# Why two interchanged gratings magnify overlay

**Student:** A top grating sits over a bottom grating, and I'm told the fringes move much farther than the top grating does. In one target they even move backwards. How can shifting a layer to the right send anything left?

**Lecturer:** Follow the coincidences of lines. Let the pitches be $P_1<P_2$, let $x$ point right, and let the overlay $OV$ be the displacement of the top layer relative to the bottom layer, positive to the right. Target A has pitch $P_1$ on top and $P_2$ below. Target B has $P_2$ on top and $P_1$ below. In both, a top line and a bottom line start aligned at $x=0$.

Now shift the top layer by $OV=P_2-P_1$. In target A, the top line that was at $P_1$ lands at $P_2$, where there is a bottom line. The coincidence has moved from $0$ to $+P_2$. In target B, the top line that was at $-P_2$ lands at $-P_1$, again on a bottom line. That coincidence has moved from $0$ to $-P_1$.

**Student:** So no line moves left. The place where lines agree does. But that is one special shift, and a microscope records intensity, not coincidences.

**Lecturer:** Then we need an optical model. These are its premises:

1. A plane wave falls at normal incidence. The gratings are thin, their separation is neglected, and the field is scalar.
2. Light reflected by the top grating alone has amplitude $r(x-OV)$. Light that passes the top grating, reflects from the bottom one and passes the top again has amplitude $a(x-OV)\,b(x)$. Here $r$ and $a$ have the top pitch $P_t$, and $b$ has the bottom pitch $P_b$.
3. The Fourier series of $r$, $a$ and $b$ stop at order $N$.
4. The objective passes spatial frequencies up to $f_c=\mathrm{NA}/\lambda$ and blocks higher ones, with $\mathrm{NA}$ the numerical aperture and $\lambda$ the wavelength. The camera records the squared modulus of the filtered field. Image positions are quoted in object coordinates.

## Which terms reach the camera

**Student:** Why may $a$ have the same period as the top grating if the light crosses that grating twice?

**Lecturer:** With zero separation, both crossings happen at the same $x$. The product of two functions of period $P_t$ again has period $P_t$. So the field leaving the target is

$$u(x)=r(x-OV)+\sum_{m,n}a_m b_n\,
\exp\!\left\{2\pi i\left[\frac{m(x-OV)}{P_t}+\frac{nx}{P_b}\right]\right\}.$$

**Student:** That is a crowd of frequencies. You can't just pick the slow one.

**Lecturer:** The objective picks, and we can prove what it picks. Define the moire period

$$\Lambda=\frac{P_1P_2}{P_2-P_1},\qquad\text{so that}\qquad \frac1{P_1}=\frac1{P_2}+\frac1\Lambda .$$

In either target, let $j$ be the order taken from the grating of pitch $P_1$ and $l$ the order from the grating of pitch $P_2$. The frequency of the term is

$$\frac{j}{P_1}+\frac{l}{P_2}=\frac{j+l}{P_2}+\frac{j}{\Lambda}.$$

If $j+l\neq0$, then $|j+l|\ge1$, and $|j|\le N$ by premise 3. The triangle inequality gives

$$\left|\frac{j}{P_1}+\frac{l}{P_2}\right|\ \ge\ \frac1{P_2}-\frac N\Lambda .$$

We therefore require

$$\frac1\Lambda<f_c<\frac1{P_2}-\frac N\Lambda .$$

The right-hand inequality blocks every term with $j+l\ne0$. The left-hand one lets the fundamental moire frequency through.

**Student:** And the light that never reached the bottom grating?

**Lecturer:** Its nonzero orders have frequencies of at least $1/P_2$, which exceeds $f_c$. What remains of it is the constant $r_0$.

## The fringes move as a whole

**Lecturer:** The surviving terms have $n=-m$. The filtered field is

$$U(x)=r_0+\sum_{|m|\le N,\ |m|/\Lambda\le f_c}a_m b_{-m}\,
\exp\!\left\{2\pi i m\left[\left(\frac1{P_t}-\frac1{P_b}\right)x-\frac{OV}{P_t}\right]\right\}.$$

**Student:** Each harmonic has its own phase, $-2\pi m\,OV/P_t$. Won't the fringe change shape as the overlay changes?

**Lecturer:** Factor the square bracket:

$$\left(\frac1{P_t}-\frac1{P_b}\right)x-\frac{OV}{P_t}
=\left(\frac1{P_t}-\frac1{P_b}\right)(x-s),$$

where

$$s=\frac{OV/P_t}{1/P_t-1/P_b}=OV\,\frac{P_b}{P_b-P_t}.$$

The order $m$ has dropped out of $s$. Every harmonic is displaced by the same distance, and the constant $r_0$ is unaffected by displacement. Writing the overlay as a second argument,

$$U(x;OV)=U(x-s;0),\qquad |U(x;OV)|^2=|U(x-s;0)|^2 .$$

The recorded pattern keeps its shape and moves by $s$.

**Student:** Then put in the two targets. I want to see the minus sign come out of the algebra.

**Lecturer:** For target A, $P_t=P_1$ and $P_b=P_2$. For target B, $P_t=P_2$ and $P_b=P_1$. Hence

$$s_A=OV\,\frac{P_2}{P_2-P_1},\qquad
s_B=OV\,\frac{P_1}{P_1-P_2}=-OV\,\frac{P_1}{P_2-P_1}.$$

Setting $OV=P_2-P_1$ returns $+P_2$ and $-P_1$, the two displacements we found by following lines.

## Why use both targets

**Student:** Target A already magnifies. Why spend area on B?

**Lecturer:** Suppose the image frame has an unknown offset $c$ along $x$, common to both targets. Then the apparent displacements are $s_A+c$ and $s_B+c$. One target alone can't separate $s_A$ from $c$. The difference can:

$$D=(s_A+c)-(s_B+c)=s_A-s_B
=OV\,\frac{P_1+P_2}{P_2-P_1}.$$

The opposite signs of $s_A$ and $s_B$ make their magnitudes add. The magnification of the pair is

$$\boxed{M=\frac{D}{OV}=\frac{P_1+P_2}{P_2-P_1}}$$

Here $D$ is the change in relative fringe position from its value at $OV=0$, and we take that zero-overlay value as known.

**Student:** But fringes repeat. If I match the wrong pair, $D$ is wrong by a whole period.

**Lecturer:** Correct. Assume that $\Lambda$ is the smallest period of both recorded patterns. Then $D$ is known up to integer multiples of $\Lambda$, and $OV=D/M$ is known up to multiples of

$$\frac{\Lambda}{M}=\frac{P_1P_2}{P_1+P_2}.$$

If we know beforehand that

$$|OV|<\frac{P_1P_2}{2(P_1+P_2)},$$

then $|D|<\Lambda/2$, and one choice of fringe pair satisfies this.

## One reading, worked through

**Student:** Let's try it with pitches of 400 nm and 440 nm.

**Lecturer:** First the optics. For a model instrument, assume a wavelength of 600 nm, a numerical aperture of 0.5 and a highest grating harmonic $N=$ 4. The moire period is 4400 nm. Multiply the filter condition by $\Lambda$: the quantity $f_c\Lambda$ must lie between 1 and $\Lambda/P_2-N$. Its value is 3.67, and the upper bound is 6.0. The condition is met.

**Student:** Now suppose the fringes of A have moved by $D=$ 75 nm relative to those of B.

**Lecturer:** The magnification is $M=$ 21, so

$$OV=\frac{D}{M}=D\,\frac{P_2-P_1}{P_1+P_2}$$

gives an overlay of 3.57 nm. The top layer is displaced to the right.

**Student:** Let me check the separate motions. Target A's fringes move by 39.3 nm and target B's by −35.7 nm. Subtracting the second from the first returns 75 nm, the reading we started with.

The lines for $s_A$ and $s_B$ slope in opposite directions, and their difference $D$ is steeper than either. All three are plotted against the overlay $OV$, with the pitches held at 400 nm and 440 nm. The vertical line marks the overlay of 3.57 nm, where $D$ reaches 75 nm.

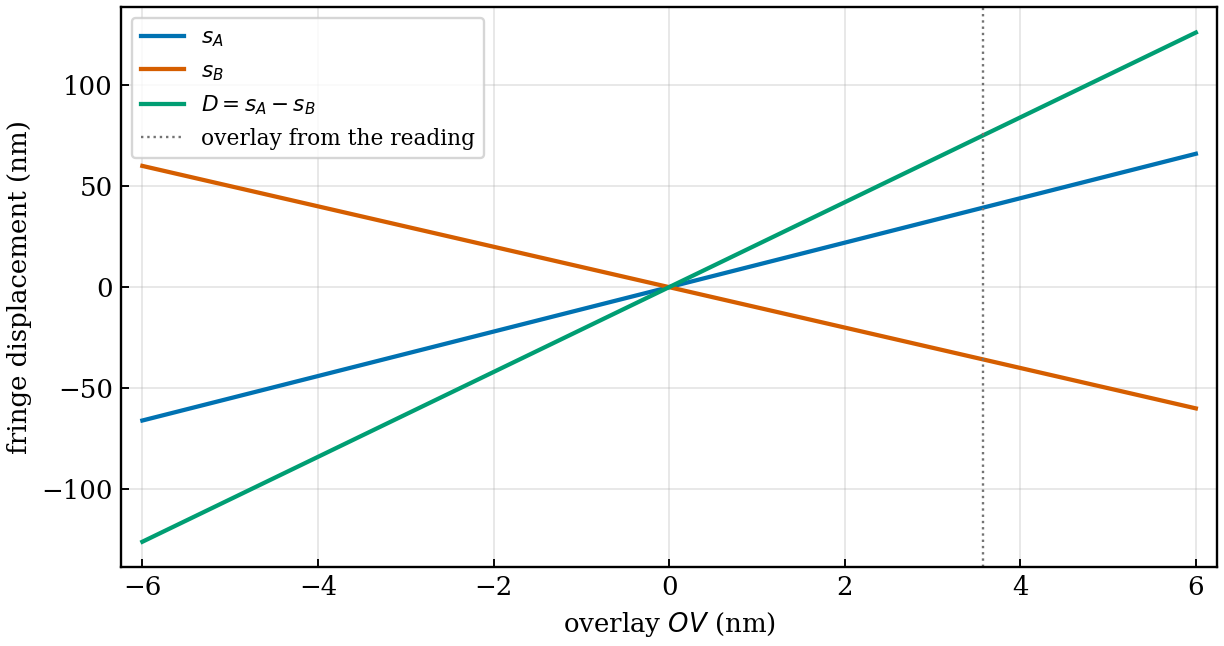

**Lecturer:** And the fringe assignment is unique if the overlay is known beforehand to be smaller in magnitude than 105 nm. The value we found lies inside that range. Under these premises, the reading means an overlay of **3.57 nm**.